# Pauling's count of resonating valence bond structures

## The counting problem

Take $N$ atoms, with $N$ even, each linked to $L$ neighbours. Call each link a **position**. A position is shared by two atoms, so there are $M=NL/2$ of them. It is either empty or holds one electron-pair bond. A **structure** is a choice of occupied positions, and the **valence** $k$ of an atom in that structure is the number of bonds that end on it. Each structure counts once; no energies or overlaps enter.

Each neutral atom supplies $v$ electrons, where $v$ is an integer with $1\le v\le L-1$, and all these electrons are paired in bonds. A neutral solid therefore has $B=Nv/2$ bonds. The **bond number** is the mean occupation of a position:

$$n=\frac{B}{M}=\frac{v}{L}. \tag{1}$$

Assign one electron of each bond to each of its two atoms. An atom of valence $k$ then has the formal charge $(v-k)e$, where $e$ is the elementary charge.

> **Predict.** Every atom has valence $v$. A bond between atoms X and Y pivots about Y into an empty position between Y and a third atom Z. What happens to the three valences?

Y keeps its valence, X falls to $v-1$ and becomes positive, and Z rises to $v+1$ and becomes negative. To keep every valence at $v$, several bonds must move together. This distinguishes two classes of structures:

- **Synchronised resonance:** every atom has $k=v$. The number of structures is $W_0$.
- **Unsynchronised resonance:** an atom may have $k=v-1$, $v$ or $v+1$. The number of structures is $W_1$. With one orbital per bond, this class requires one orbital beyond the $v$ that a neutral atom uses.

We seek the numbers of structures per atom, and their ratio, the **gain**:

$$\nu_0=\lim_{N\to\infty}W_0^{1/N},\qquad \nu_1=\lim_{N\to\infty}W_1^{1/N},\qquad G=\frac{\nu_1}{\nu_0}.$$

A factor that varies as a power of $N$ drops out of these limits, because its $N$th root tends to 1.

A single atom can arrange $k$ bonds on its positions in $\binom Lk$ ways. Both derivations use the ratios

$$a=\frac{\binom{L}{v+1}}{\binom Lv}=\frac{L-v}{v+1},\qquad b=\frac{\binom{L}{v-1}}{\binom Lv}=\frac{v}{L-v+1}, \tag{2}$$

and the abbreviations

$$s=\sqrt{ab},\qquad g(z)=1+az+\frac bz\quad(z>0). \tag{3}$$

## First derivation: place the bonds, then apply the site constraints

### Step 1. Count all placements

With no restriction on valences, $B$ bonds can be placed on $M$ positions in $\binom MB$ ways. Stirling's formula gives, at fixed $n$,

$$\ln\binom MB=-M\,[\,n\ln n+(1-n)\ln(1-n)\,]+O(\ln M).$$

Insert $M=NL/2$ and $n=v/L$, divide by $N$ and exponentiate. The number of unrestricted placements per atom is

$$\mu=\left[n^{v}(1-n)^{L-v}\right]^{-1/2}=\frac{L^{L/2}}{v^{v/2}(L-v)^{(L-v)/2}}. \tag{4}$$

### Step 2. Look at one atom

> **Predict.** Draw one of these placements at random. What is the probability that a chosen atom has valence $k$?

For $N\to\infty$ at fixed $L$, the occupation of a few positions does not change the fraction of bonds available to the others. Each of the atom's $L$ positions is then occupied independently with probability $n$, so

$$P_k=\binom Lk n^k(1-n)^{L-k}. \tag{5}$$

Comparison with (4) shows that $P_v=\binom Lv/\mu^2$.

### Step 3. Impose the constraint on every atom

The premise of this route is that **the sites are independent apart from the fixed number of bonds**. We treat the $N$ valences as independent draws from (5), conditioned on their sum being $Nv$.

To use the premise, split every position into two **ends**, one belonging to each atom. There are $2M$ ends, of which $2B$ are occupied. Independent draws give every pattern with $2B$ occupied ends the same probability, $n^{2B}(1-n)^{2M-2B}$. After conditioning, the $\binom{2M}{2B}$ patterns are therefore equally likely.

Let $A$ be the number of these patterns in which every atom has an allowed valence. The probability of meeting all the constraints is $A/\binom{2M}{2B}$. Multiplying by the number of placements gives

$$W=\binom MB\,\frac{A}{\binom{2M}{2B}}. \tag{6}$$

> **Predict.** The first binomial coefficient contributes $\mu$ per atom. What does the one in the denominator contribute, and what is $A$ in the synchronised class?

The denominator has twice as many places at the same filling, so it contributes $\mu^2$ per atom. In the synchronised class each atom chooses $v$ of its $L$ ends, and the total is then $2B$ automatically. Hence $A_0=\binom Lv^N$, and

$$\boxed{\;\nu_0=\frac1\mu\binom Lv=\binom Lv\,\frac{v^{v/2}(L-v)^{(L-v)/2}}{L^{L/2}}\;} \tag{7}$$

This is Pauling's count. It can also be written $\nu_0=\mu P_v$: the placements per atom, multiplied by the probability that an atom meets its constraint.

### Step 4. Admit the valences $v\pm1$

> **Predict.** Suppose that $m$ atoms have valence $v+1$. How many have valence $v-1$?

The valences must sum to $Nv$, so there are $m$ of these as well. This is the condition of electrical neutrality. The two sets of charged atoms can be chosen in $N!/[m!\,m!\,(N-2m)!]$ ways. By (2), each oppositely charged pair multiplies the number of end patterns by $ab=s^2$. Thus

$$A_1=\binom Lv^{N}\sum_{m=0}^{N/2}\frac{N!}{m!\,m!\,(N-2m)!}\,s^{2m}. \tag{8}$$

The two binomial coefficients in (6) are the same for both classes, so $G$ is the limit of the $N$th root of the sum in (8).

The sum has $N/2+1$ positive terms. It lies between its largest term and $N/2+1$ times that term, so the largest term fixes the limit. With $f=m/N$, Stirling's formula gives the logarithm of a term as $N\varphi(f)+O(\ln N)$, where

$$\varphi(f)=-2f\ln f-(1-2f)\ln(1-2f)+2f\ln s .$$

> **Predict.** At which $f$ is $\varphi$ largest, and what is its value there?

The derivatives are

$$\varphi'(f)=2\ln\frac{s(1-2f)}{f},\qquad \varphi''(f)=-\frac2f-\frac{4}{1-2f}.$$

The second is negative for $0<f<1/2$, so the maximum lies where $f=s(1-2f)$. The fractions of atoms with each sign of charge, and of neutral atoms, are then

$$f_+=f_-=\frac{s}{1+2s},\qquad f_0=\frac1{1+2s}. \tag{9}$$

At the maximum $f/s=1-2f=f_0$, and therefore

$$\varphi=-2f\ln\frac fs-(1-2f)\ln(1-2f)=-\ln f_0=\ln(1+2s).$$

Exponentiating gives the gain from unsynchronised resonance:

$$\boxed{\;\nu_1=\nu_0\,G,\qquad G=1+2\sqrt{\frac{v(L-v)}{(v+1)(L-v+1)}}\;} \tag{10}$$

### Step 5. See what the fixed bond number does

> **Predict.** Since $\nu_0=\mu P_v$, is $\nu_1$ equal to $\mu(P_{v-1}+P_v+P_{v+1})$?

Put $z_0=n/(1-n)=v/(L-v)$. Equation (5) gives $P_{v+1}/P_v=az_0$ and $P_{v-1}/P_v=b/z_0$. The proposed expression would multiply $\nu_0$ by

$$g(z_0)=1+\frac{v}{v+1}+\frac{L-v}{L-v+1}. \tag{11}$$

The last two terms are the relative weights of negative and positive atoms. They differ unless $L=2v$. The proposal drops the condition on the sum of the valences, and the atoms it accepts have the mean valence

$$v+\frac{az_0-b/z_0}{g(z_0)} \tag{12}$$

in place of $v$. The identity

$$g(z)-G=\left(\sqrt{az}-\sqrt{b/z}\right)^2 \tag{13}$$

shows that (11) is an upper bound on $G$, reached when the two charges balance. It also gives a check on (10):

$$\nu_1\le\mu\,(P_{v-1}+P_v+P_{v+1})\le\mu .$$

The restricted count does not exceed the number of unrestricted placements.

## Second derivation: grow the network by adding atoms

This route finds the factor by which the count grows when atoms are added. It uses a self-consistent recursion in place of a count of all placements.

### Step 1. Replace the fixed bond number by a weight

Admit structures with allowed valences and any number $B'$ of bonds. Give each atom the weight $t^{k-v}$, with $t>0$, and give each structure the product of the weights of its atoms. The sum over structures is

$$Z_N=\sum_{\text{structures}}t^{\,2B'-Nv}.$$

The neutral structures have $B'=B$ and weight 1, so their contribution to $Z_N$ is $W$. We shall choose $t$ to make the mean valence equal to $v$. We assume that the neutral structures then hold a share of $Z_N$ that is not exponentially small in $N$. It follows that $Z_N^{1/N}$ and $W^{1/N}$ have the same limit. In the synchronised class $Z_N=W_0$ for any $t$.

### Step 2. Describe an open end

Cutting a position leaves two **open ends**. Each may be declared empty or occupied, and an occupied end counts toward the valence of its own atom. Two ends can be joined if both are empty or both are occupied.

The premise of this route is that **open ends behave as the tips of separate, identical branches**. The weight sum of a cut network is then a common factor $Z_{\rm cut}$ multiplied by 1 for each empty end and by $r$ for each occupied end. The positive ratio $r$ is still unknown.

> **Predict.** What factor results from joining two open ends to each other? What factor results from attaching a new atom to $L$ open ends?

Two joined ends are both empty, with weight 1, or both occupied, with weight $r^2$. The factor is $1+r^2$, and the position holds a bond with probability

$$n=\frac{r^2}{1+r^2}. \tag{14}$$

A new atom of valence $k$ selects $k$ of the $L$ ends to be occupied. Its factor is

$$S=\sum_k c_k,\qquad c_k=\binom Lk t^{k-v}r^k, \tag{15}$$

where the sum runs over the allowed valences. The atom has valence $k$ with probability $c_k/S$, so its mean valence is $\bar k=\sum_k kc_k/S$.

### Step 3. Make a branch reproduce itself

Attach a new atom to $L-1$ open ends and leave its last end open. The result is a larger branch, whose tip must have the same ratio $r$.

> **Predict.** If the new atom has valence $k$, how many of the $L-1$ attached ends are occupied when its last end is occupied? How many when it is empty?

The numbers are $k-1$ and $k$. The weights of the occupied and the empty tip are therefore

$$Y_1=\sum_k\binom{L-1}{k-1}t^{k-v}r^{k-1},\qquad Y_0=\sum_k\binom{L-1}{k}t^{k-v}r^{k}.$$

A binomial coefficient is zero here if its lower index is negative or exceeds its upper index. The identities

$$\binom{L-1}{k-1}=\frac kL\binom Lk,\qquad \binom{L-1}{k}=\frac{L-k}{L}\binom Lk$$

turn the two sums into

$$Y_1=\frac{\bar k\,S}{Lr},\qquad Y_0=\frac{(L-\bar k)\,S}{L}.$$

The condition $Y_1/Y_0=r$ becomes $r^2=\bar k/(L-\bar k)$. For a neutral solid $\bar k=v$, so in both classes

$$r^2=\frac{v}{L-v},\qquad 1+r^2=\frac{L}{L-v}. \tag{16}$$

Substitution in (14) gives $n=v/L$, in agreement with (1).

### Step 4. Add two atoms

Cut $L$ positions of a large network, which creates $2L$ open ends. Close the network again in either of two ways. Restoring the $L$ positions gives

$$Z_N=Z_{\rm cut}\,(1+r^2)^L.$$

Attaching two new atoms, each to $L$ of the ends, gives a network in which every atom again has $L$ positions:

$$Z_{N+2}=Z_{\rm cut}\,S^2.$$

> **Predict.** The factor $Z_{\rm cut}$ is unknown. How can the number of structures per atom be found without it?

Take the ratio. We assume that each added atom multiplies the weight sum by the same factor $\nu$, wherever the cuts are made. Then $Z_{N+2}/Z_N=\nu^2$, and

$$\nu=\frac{S}{(1+r^2)^{L/2}}. \tag{17}$$

In the synchronised class $S$ has the single term $\binom Lv r^v$. With (16),

$$\nu_0=\binom Lv\left(\frac{v}{L-v}\right)^{v/2}\left(\frac{L-v}{L}\right)^{L/2}=\binom Lv\frac{v^{v/2}(L-v)^{(L-v)/2}}{L^{L/2}},$$

which is (7).

### Step 5. Admit the valences $v\pm1$

Now $S$ has three terms. By (2), $c_{v+1}/c_v=az$ and $c_{v-1}/c_v=b/z$, where $z=rt$. Hence

$$S=\binom Lv r^v\,g(z),\qquad \bar k=v+\frac{az-b/z}{g(z)}.$$

> **Predict.** Which value of $z$ makes the solid neutral? Does the denominator of (17) change?

Neutrality requires $az=b/z$. This gives

$$z=\sqrt{\frac ba},\qquad t=\frac zr=\sqrt{\frac{v+1}{L-v+1}},\qquad az=\frac bz=s.$$

Equation (16) holds for both classes, so $r$ and the denominator of (17) are unchanged. The whole gain comes from $S$:

$$G=g\!\left(\sqrt{b/a}\right)=1+2s.$$

This is (10). The probabilities $c_k/S$ of the three valences are $s/G$, $1/G$ and $s/G$, which reproduce (9).

## The count for lithium

Model lithium with one bonding electron per atom, $v=1$, on a network with $L$ = 8 or $L$ = 12. The valences 0, 1 and 2 stand for Li⁺, Li and Li⁻. Equations (7) and (10) reduce to

$$\nu_0=\sqrt{L\left(1-\frac1L\right)^{L-1}},\qquad G=1+\sqrt{\frac{2(L-1)}{L}}. \tag{18}$$

> **Predict.** Which changes by the larger percentage between the two networks, $\nu_0$ or $G$?

| Quantity | $L$ = 8 | $L$ = 12 |
|---|---|---|
| Bond number $n$ | 0.125 | 0.0833 |
| Unrestricted placements per atom $\mu$ | 4.514 | 5.590 |
| Probability $P_v$ | 0.3927 | 0.3840 |
| Synchronised count $\nu_0$ | 1.772 | 2.147 |
| Gain $G$ | 2.323 | 2.354 |
| Unsynchronised count $\nu_1$ | 4.117 | 5.053 |
| Fraction of neutral atoms $f_0$ | 0.431 | 0.425 |
| Fraction of each ion $f_\pm$ | 0.285 | 0.288 |

The synchronised count rises by 21 percent and the gain by 1.3 percent. The gain is confined to a narrow range for any $L$ and $v$, because

$$s^2=\frac{v}{v+1}\cdot\frac{L-v}{L-v+1}$$

is a product of two factors, each at least $1/2$ and less than 1. Therefore $2\le G<3$. Since $f_0=1/G$, at least half of the atoms carry a formal charge in this equal-weight count.

The number of structures per atom is plotted below from (4) and (18) for $v=1$, with $L$ treated as continuous and the networks $L$ = 8 and $L$ = 12 marked. Both $\nu_0$ and $\nu_1$ rise steadily with $L$, while their ratio $G$ grows only from 2 at $L=2$ to 2.354 at $L$ = 12. The unsynchronised count equals the unrestricted count $\mu$ at $L=2$, where every valence is allowed, and lies below it for larger $L$, where valences above 2 are excluded.

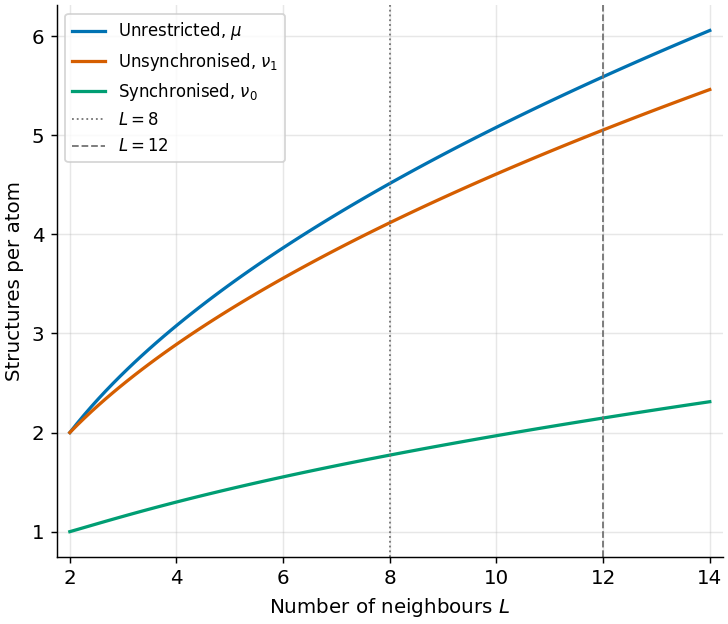

> **Predict.** Admitting three valences multiplies the number of bond patterns on an isolated atom by $g(1)=1+a+b$. Could that factor serve as the gain for lithium?

For $L$ = 8 it equals 4.62. It would give 8.20 structures per atom, more than the 4.51 unrestricted placements, so it cannot be the gain. It counts the patterns of one atom without regard to the number of bonds available.

The factor (11) takes account of the bond density and equals 2.375 for the same network. By (12), however, its accepted atoms have a mean valence of 0.842. Imposing neutrality lowers the factor to $G$ = 2.323.

## What each route assumes

### Premises common to both

Every atom has the same $L$ and the same integer $v$, with $1\le v\le L-1$. A position holds at most one bond, the solid is neutral, and $N\to\infty$. All allowed neutral structures have equal weight, wherever their charges lie. No Hamiltonian has been introduced, so $G$ is a ratio of counts and assigns no resonance energy.

### The first route

Its statistical premise is that the site valences are independent apart from their fixed sum. This discards the information about which two ends make up a position.

> **Predict.** If that information is discarded, what does (6) count?

It gives the mean number of structures over all ways of wiring the atoms together. To prove this, join the $2M$ ends in pairs at random, admitting links from an atom to itself and repeated links between two atoms. There are $(2M-1)!!$ pairings, where the double factorial is the product of the odd integers up to $2M-1$.

A given end pattern becomes a structure when occupied ends pair with occupied ends and empty ends with empty ends. Using $(2j-1)!!=(2j)!/(2^j j!)$, the probability of this is

$$\frac{(2B-1)!!\,(2M-2B-1)!!}{(2M-1)!!}=\frac{\binom MB}{\binom{2M}{2B}}.$$

Multiplying by the $A$ allowed patterns gives (6). Applying (6) to a particular lattice thus assumes that the lattice has the same count per atom as this mean over wirings.

### The second route

It makes four assumptions:

1. **Factorisation.** The weights of open ends multiply. This holds for separate branches, which share no atom. It is a postulate when the ends remain connected through the rest of the network.
2. **Uniformity.** One ratio $r$ describes every end, so solutions that distinguish sublattices or directions are excluded.
3. **Steady growth.** Each added atom contributes the same factor, although the insertion changes the wiring.
4. **Sufficient neutral weight.** At the chosen $t$, the neutral structures hold a share of $Z_N$ that is not exponentially small. This assumption is needed for the unsynchronised class alone.

### Two networks that can be counted directly

Neither route uses the lengths or the arrangement of the closed loops in the network. Their agreement therefore does not prove that a given lattice has the counts (7) and (10).

> **Predict.** Count both classes on a ring with an even number of atoms, $L=2$ and $v=1$. Do the formulas hold?

There are two synchronised structures, the two alternations of bonds and empty positions, so $\nu_0=1$. In the unsynchronised class the valences 0, 1 and 2 are all allowed. Every placement is then a structure, so $W_1=\binom{N}{N/2}$ and $\nu_1=2$. Equations (7) and (10) give the same values, $\nu_0=1$ and $G=2$.

For the second network, divide the atoms into separate groups of $2L$. Split each group into two halves, and link every atom to all $L$ atoms of the other half. For $v=1$ a synchronised structure matches the two halves one to one, which can be done in $L!$ ways per group. The count per atom is $(L!)^{1/(2L)}$.

This equals 1.940 for $L$ = 8 and 2.300 for $L$ = 12, larger in both cases than the values 1.772 and 2.147 from (7). The count on a particular network therefore depends on its wiring as well as on $L$ and $v$. Equations (7) and (10) are the counts under the premise of independent sites, or of independent branches.